# Three-centre Gaussian integrals with a solid-harmonic auxiliary function

For a solid-harmonic auxiliary function, the terms that lower its angular momentum drop out of the vertical recurrence. The recurrence that remains produces intermediates whose spherical combinations equal those of the Cartesian integrals. The six problems below derive this statement and apply it to a $(ps|f)$ integral.

## Conventions

Hartree atomic units are used, so lengths are in bohr and exponents in bohr$^{-2}$. All functions are real, and

$$(ab|c)=\iint a(\mathbf r_1)\,b(\mathbf r_1)\,\frac{1}{r_{12}}\,c(\mathbf r_2)\,d^3r_1\,d^3r_2 .$$

- Function $a=(\mathbf r-\mathbf A)^{\mathbf e}\,e^{-\alpha|\mathbf r-\mathbf A|^2}$ sits on $\mathbf A$. Here $\mathbf e=(e_x,e_y,e_z)$, and a vector raised to $\mathbf e$ means the product of its components raised to $e_x,e_y,e_z$.
- Function $b=e^{-\beta|\mathbf r-\mathbf B|^2}$ is an $s$ function on $\mathbf B$.
- Function $c=Q(\mathbf r-\mathbf C)\,e^{-g|\mathbf r-\mathbf C|^2}$ is the auxiliary function on $\mathbf C$, with a polynomial $Q(x,y,z)$.

Abbreviations:

$$p=\alpha+\beta,\quad \mathbf P=\frac{\alpha\mathbf A+\beta\mathbf B}{p},\quad \mathbf R=\mathbf P-\mathbf C,\quad \rho=\frac{pg}{p+g},\quad \lambda=\frac{p}{p+g},\quad \kappa=\frac{1}{2(p+g)} .$$

With $\tau=u^2/(u^2+\rho)$, the auxiliary integral of order $m$ is

$$[\mathbf e|Q]^m=\frac{2}{\sqrt\pi}\int_0^\infty du\;\tau^m\iint a(\mathbf r_1)\,b(\mathbf r_1)\,e^{-u^2r_{12}^2}\,c(\mathbf r_2)\,d^3r_1\,d^3r_2 .$$

Because $1/r=(2/\sqrt\pi)\int_0^\infty e^{-u^2r^2}du$, order $m=0$ is the Coulomb integral itself. For a monomial $Q=x^{c_x}y^{c_y}z^{c_z}$ the symbol is $[\mathbf e|\mathbf c]^m$, and $[\mathbf e|\mathbf 0]^m$ has $Q=1$. The unit vector along axis $i$ is $\mathbf 1_i$. A term with prefactor $e_i=0$ or $c_i=0$ is zero.

## Problem 1: means and covariances at fixed $u$

**Task.** At fixed $u$ the exponentials form a Gaussian weight in $\mathbf r_1,\mathbf r_2$. Find its mean and covariance along one axis, and the rule for multiplying an integrand by a coordinate.

**Solution.** The Gaussian product theorem gives $e^{-\alpha|\mathbf r-\mathbf A|^2-\beta|\mathbf r-\mathbf B|^2}=K\,e^{-p|\mathbf r-\mathbf P|^2}$ with $K=e^{-(\alpha\beta/p)|\mathbf A-\mathbf B|^2}$. Let $q_1,q_2$ be the components of $\mathbf r_1,\mathbf r_2$ along axis $i$. The weight along this axis is $w=e^{-E}$ with

$$E=p(q_1-P_i)^2+g(q_2-C_i)^2+u^2(q_1-q_2)^2 .$$

The covariance matrix is the inverse of the Hessian of $E$:

$$\Sigma=\begin{pmatrix}2(p+u^2)&-2u^2\\-2u^2&2(g+u^2)\end{pmatrix}^{-1}=\frac{1}{2D}\begin{pmatrix}g+u^2&u^2\\u^2&p+u^2\end{pmatrix},$$

where $D=pg+u^2(p+g)=(p+g)(\rho+u^2)$. Hence $u^2/D=\tau/(p+g)$, and

$$\Sigma_{11}=\frac{1-(1-\lambda)\tau}{2p},\qquad \Sigma_{12}=\kappa\tau,\qquad \Sigma_{22}=\frac{1-\lambda\tau}{2g}.$$

Setting both derivatives of $E$ to zero gives the means

$$\bar q_1-P_i=-(1-\lambda)\tau R_i,\qquad \bar q_2-C_i=\lambda\tau R_i .$$

The weight obeys $\partial_k w=-\sum_l(\Sigma^{-1})_{kl}(q_l-\bar q_l)\,w$. Multiply by $\Sigma_{jk}f$ with a polynomial $f$, sum over $k$ and integrate by parts. The boundary terms vanish, which leaves

$$\int (q_j-\bar q_j)\,f\,w\,dq_1dq_2=\sum_k\Sigma_{jk}\int(\partial_kf)\,w\,dq_1dq_2 .$$

## Problem 2: the full recurrence and its starting values

**Task.** Derive the recurrence that multiplies $Q$ by a coordinate $x_i$ of $\mathbf r_2-\mathbf C$. Find the integrals with $Q=1$.

**Solution.** Take $j=2$ and $f=(\mathbf r_1-\mathbf A)^{\mathbf e}\,Q(\mathbf r_2-\mathbf C)$ in the rule of Problem 1. Then

$$q_2-C_i=(q_2-\bar q_2)+\lambda\tau R_i .$$

The derivative with respect to $q_1$ lowers $e_i$, and the derivative with respect to $q_2$ acts on $Q$. Each factor $\tau$ raises $m$ by one in the $u$ integral. The result is

$$[\mathbf e|x_iQ]^m=\lambda R_i[\mathbf e|Q]^{m+1}+\kappa e_i[\mathbf e-\mathbf 1_i|Q]^{m+1}+\frac{1}{2g}\Big([\mathbf e|\partial_iQ]^m-\lambda[\mathbf e|\partial_iQ]^{m+1}\Big).$$

For a monomial, $\partial_iQ$ is $c_i$ times the monomial with $\mathbf c-\mathbf 1_i$. The last bracket therefore holds the $\mathbf c-\mathbf 1_i$ terms of the vertical recurrence.

The choice $j=1$, $Q=1$ gives in the same way

$$[\mathbf e+\mathbf 1_i|\mathbf 0]^m=(P-A)_i[\mathbf e|\mathbf 0]^m-(1-\lambda)R_i[\mathbf e|\mathbf 0]^{m+1}+\frac{e_i}{2p}\Big([\mathbf e-\mathbf 1_i|\mathbf 0]^m-(1-\lambda)[\mathbf e-\mathbf 1_i|\mathbf 0]^{m+1}\Big).$$

For $\mathbf e=\mathbf 0$ the six-dimensional Gaussian integral at fixed $u$ is $K(\pi^2/D)^{3/2}e^{-\rho\tau R^2}$. Substitute $v^2=\tau$. Then $u=\sqrt\rho\,v/\sqrt{1-v^2}$, and $(\rho+u^2)^{-3/2}du=dv/\rho$. This gives

$$G_m\equiv[\mathbf 0|\mathbf 0]^m=\frac{2\pi^{5/2}K}{pg\sqrt{p+g}}\,F_m(T),\qquad F_m(T)=\int_0^1v^{2m}e^{-Tv^2}dv,\qquad T=\rho R^2 .$$

## Problem 3: where the lowering terms go for an $f$ function

**Task.** Compare the Cartesian integrals over $z^3$, $x^2z$ and $y^2z$ with the values obtained when the last bracket of the recurrence is dropped. Then form the solid harmonic $S=2z^3-3x^2z-3y^2z$.

**Solution.** Define operators that act on the whole family of integrals, labelled by $\mathbf e$ and $m$:

- $M$ replaces $m$ by $m+1$.
- $L_i$ replaces the member $\mathbf e$ by $e_i$ times the member $\mathbf e-\mathbf 1_i$.
- $X_i=M(\lambda R_i+\kappa L_i)$ and $Y=(1-\lambda M)/(2g)$.

The recurrence of Problem 2 becomes

$$[\mathbf e|x_iQ]=X_i[\mathbf e|Q]+Y[\mathbf e|\partial_iQ].$$

All these operators commute. For $i\ne j$ the product $L_iL_j$ gives $e_ie_j$ times the member $\mathbf e-\mathbf 1_i-\mathbf 1_j$ in either order, and the coefficients do not depend on $m$.

Raising $z$ three times gives

$$[\mathbf e|z]=X_z[\mathbf e|\mathbf 0],\qquad [\mathbf e|z^2]=(X_z^2+Y)[\mathbf e|\mathbf 0],$$

$$[\mathbf e|z^3]=X_z[\mathbf e|z^2]+2Y[\mathbf e|z]=(X_z^3+3YX_z)[\mathbf e|\mathbf 0].$$

Raising $x$ twice and then $z$ gives

$$[\mathbf e|x^2z]=(X_x^2X_z+YX_z)[\mathbf e|\mathbf 0],$$

and $y^2z$ follows with $X_y$ in place of $X_x$.

Write $\Delta=YX_z[\mathbf e|\mathbf 0]$. Dropping the bracket changes the three Cartesian integrals by $3\Delta$, $\Delta$ and $\Delta$. In the solid harmonic these changes add up to

$$2\cdot3\Delta-3\Delta-3\Delta=0 .$$

In the combination $z^3+x^2z+y^2z=r^2z$, which is not harmonic, they add up to $5\Delta$. The cancellation thus belongs to the spherical combination and not to the single components.

## Problem 4: the shortened recurrence for any angular momentum

**Task.** Define intermediates by $\{\mathbf e|\mathbf 0\}^m=[\mathbf e|\mathbf 0]^m$ and

$$\{\mathbf e|\mathbf c+\mathbf 1_i\}^m=\frac{p}{p+g}(P-C)_i\{\mathbf e|\mathbf c\}^{m+1}+\frac{e_i}{2(p+g)}\{\mathbf e-\mathbf 1_i|\mathbf c\}^{m+1}.$$

Let $S=\sum_{\mathbf c}s_{\mathbf c}\,x^{c_x}y^{c_y}z^{c_z}$ be homogeneous of degree $l$ with $\nabla^2S=0$. Prove that

$$\sum_{\mathbf c}s_{\mathbf c}[\mathbf e|\mathbf c]^m=\sum_{\mathbf c}s_{\mathbf c}\{\mathbf e|\mathbf c\}^m .$$

**Solution.** Each step of the shortened recurrence applies one $X_i$. The $X_i$ commute, so the order of the steps does not matter, and

$$\{\mathbf e|\mathbf c\}^m=X_x^{c_x}X_y^{c_y}X_z^{c_z}[\mathbf e|\mathbf 0]^m .$$

The right-hand side of the claim is therefore $S(\mathbf X)[\mathbf e|\mathbf 0]^m$. What remains to be shown is

$$[\mathbf e|S]^m=S(\mathbf X)[\mathbf e|\mathbf 0]^m .$$

*Degree zero.* $S$ is a constant, and both sides agree.

*From degree $l$ to $l+1$.* Let $S$ be harmonic and homogeneous of degree $l+1$. Euler's theorem for homogeneous functions gives

$$S=\frac{1}{l+1}\sum_ix_i\,\partial_iS .$$

Apply the full recurrence to each product $x_i\,(\partial_iS)$:

$$[\mathbf e|S]=\frac{1}{l+1}\sum_iX_i[\mathbf e|\partial_iS]+\frac{1}{l+1}\,Y[\mathbf e|\nabla^2S].$$

The second term collects all lowering terms, and it vanishes because $\nabla^2S=0$. Each $\partial_iS$ is harmonic and homogeneous of degree $l$, so the induction hypothesis turns the first term into

$$\frac{1}{l+1}\sum_iX_i\,(\partial_iS)(\mathbf X)\,[\mathbf e|\mathbf 0]=S(\mathbf X)[\mathbf e|\mathbf 0].$$

The last step is Euler's theorem again, now for the commuting $X_i$. This completes the induction.

**Consequence for the orders.** Every $X_i$ contains one factor $M$. With vectors $\mathbf L=(L_x,L_y,L_z)$ and $\mathbf R$,

$$[\mathbf e|S]^0=S(\lambda\mathbf R+\kappa\mathbf L)\,[\mathbf e|\mathbf 0]^l .$$

The Coulomb integral over a solid harmonic of degree $l$ needs the starting integrals $[\mathbf e'|\mathbf 0]^m$ at the single order $m=l$, with $\mathbf e'$ equal to $\mathbf e$ or lowered from it.

## Problem 5: closed form of $(ps|f)$

**Task.** Evaluate the result of Problem 4 for a $p_j$ function on $\mathbf A$ and a harmonic $S$ of degree 3.

**Solution.** Here $\mathbf e=\mathbf 1_j$. One lowering gives $L_i[\mathbf 1_j|\mathbf 0]=\delta_{ij}[\mathbf 0|\mathbf 0]$, and two lowerings give zero. The Taylor expansion of $S(\lambda\mathbf R+\kappa\mathbf L)$ in $\mathbf L$ therefore ends after the linear term:

$$(p_js|S)=S(\lambda\mathbf R)\,[\mathbf 1_j|\mathbf 0]^3+\kappa\,(\partial_jS)(\lambda\mathbf R)\,[\mathbf 0|\mathbf 0]^3 .$$

$S$ has degree 3 and $\partial_jS$ has degree 2. Inserting $[\mathbf 1_j|\mathbf 0]^3$ from Problem 2 gives

$$(p_js|S)=\lambda^3S(\mathbf R)\Big[(P-A)_jG_3-(1-\lambda)R_jG_4\Big]+\kappa\lambda^2(\partial_jS)(\mathbf R)\,G_3 .$$

Two Boys functions, $F_3$ and $F_4$, suffice.

## Problem 6: $(ps|f)$ in a silicon-type crystal

**Task.** A model crystal has the diamond structure of silicon with an assumed cubic edge of 0.54 nm. The atom at $\mathbf A=\mathbf 0$ carries a $p_z$ function. Two of its nearest neighbours carry the other functions: an $s$ function at $\mathbf B=d(1,1,1)$ and the auxiliary $f$ function at $\mathbf C=d(1,-1,-1)$, where $d$ is a quarter of the edge. The assumed exponents are $\alpha=$ 0.15, $\beta=$ 0.2 and $g=$ 0.5 bohr$^{-2}$. Compute $(p_zs|S)$ for $S=2z^3-3x^2z-3y^2z$, first with the functions as defined above and then with each function normalised to unit self-overlap. Compare the full and shortened Cartesian intermediates.

**Solution.** The geometry gives $d=$ 2.551 bohr. The centre $\mathbf P=(\beta/p)\mathbf B$ has three equal components of 1.458 bohr. The components of $\mathbf R$ are $R_x=$ −1.093 bohr and $R_y=R_z=$ 4.009 bohr.

| Quantity | Value |
|---|---|
| $\lambda$ | 0.4118 |
| $\kappa$ (bohr$^2$) | 0.5882 |
| $K$ | 0.1876 |
| $T$ | 6.864 |
| $F_3(T)$ | 0.001851 |
| $F_4(T)$ | 8.678 × 10⁻⁴ |

The derivative of the harmonic is $\partial_zS=6z^2-3x^2-3y^2$. In the closed form of Problem 5, the term with $S(\mathbf R)$ is −0.1459 and the term with $\partial_zS(\mathbf R)$ is 0.3351, both in atomic units. They have opposite signs, and the second is larger in magnitude. Their sum is

$(p_zs|S)=$ 0.1892 atomic units for the unnormalised functions.

The self-overlaps of the three functions are

$$N_p=\frac{1}{4\alpha}\Big(\frac{\pi}{2\alpha}\Big)^{3/2},\qquad N_s=\Big(\frac{\pi}{2\beta}\Big)^{3/2},\qquad N_f=\frac{15}{2}\,\frac{\pi^{3/2}}{(2g)^{9/2}} .$$

Division by $\sqrt{N_pN_sN_f}$ gives 8.304 × 10⁻⁴ atomic units for the normalised functions.

For the comparison, Problem 3 with $\mathbf e=\mathbf 1_z$ gives

$$\Delta=\frac{1}{2g}\Big(\lambda R_z[\mathbf 1_z|\mathbf 0]^1+\kappa G_1-\lambda^2R_z[\mathbf 1_z|\mathbf 0]^2-\lambda\kappa G_2\Big),$$

which equals 2.009 atomic units. The unnormalised integrals, in atomic units, are:

| Auxiliary polynomial | Full recurrence | Shortened recurrence |
|---|---|---|
| $z^3$ | 6.5090 | 0.48139 |
| $x^2z$ | 2.0271 | 0.017852 |
| $y^2z$ | 2.2492 | 0.24000 |
| $2z^3-3x^2z-3y^2z$ | 0.18922 | 0.18922 |

The first three rows differ between the columns by $3\Delta$, $\Delta$ and $\Delta$. The last row agrees, as Problem 4 requires. The full column uses $G_1$ to $G_4$, and the shortened column uses $G_3$ and $G_4$.

The cubic edge is varied in the figure, which shows the unnormalised integrals over $x^2z$ and over the solid harmonic $S$ from both recurrences, with the exponents fixed at $\alpha=$ 0.15, $\beta=$ 0.2 and $g=$ 0.5 bohr$^{-2}$. The two curves for $x^2z$ stay well apart, while the two for $S$ coincide at every edge.

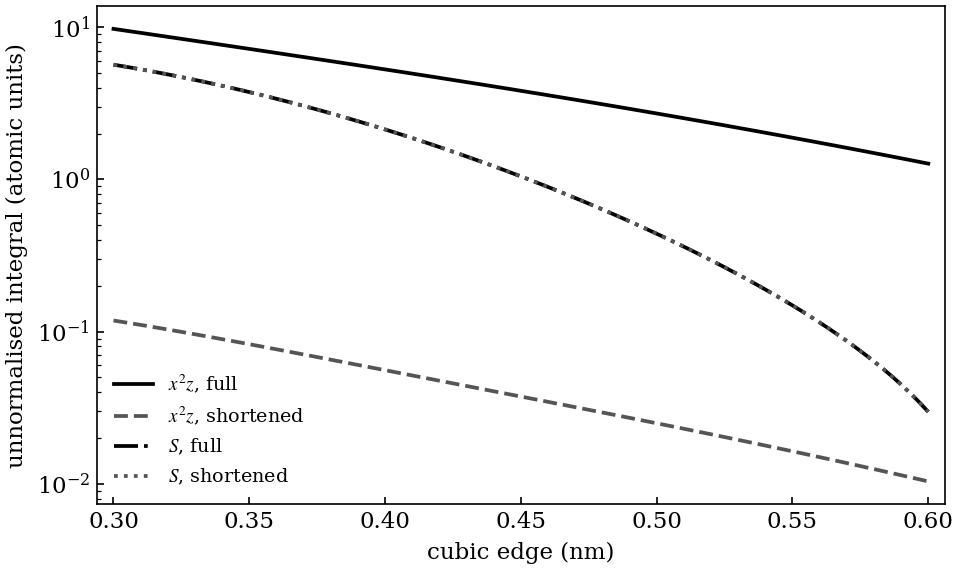

The closed form depends on the centres through $\mathbf A-\mathbf B$, $\mathbf P-\mathbf A$ and $\mathbf P-\mathbf C$. A lattice translation of all three functions leaves these differences unchanged, so each translated triple in the crystal has the same integral. If the auxiliary function alone is moved by a lattice vector $\mathbf t$, the same formula holds with $\mathbf R-\mathbf t$ in place of $\mathbf R$.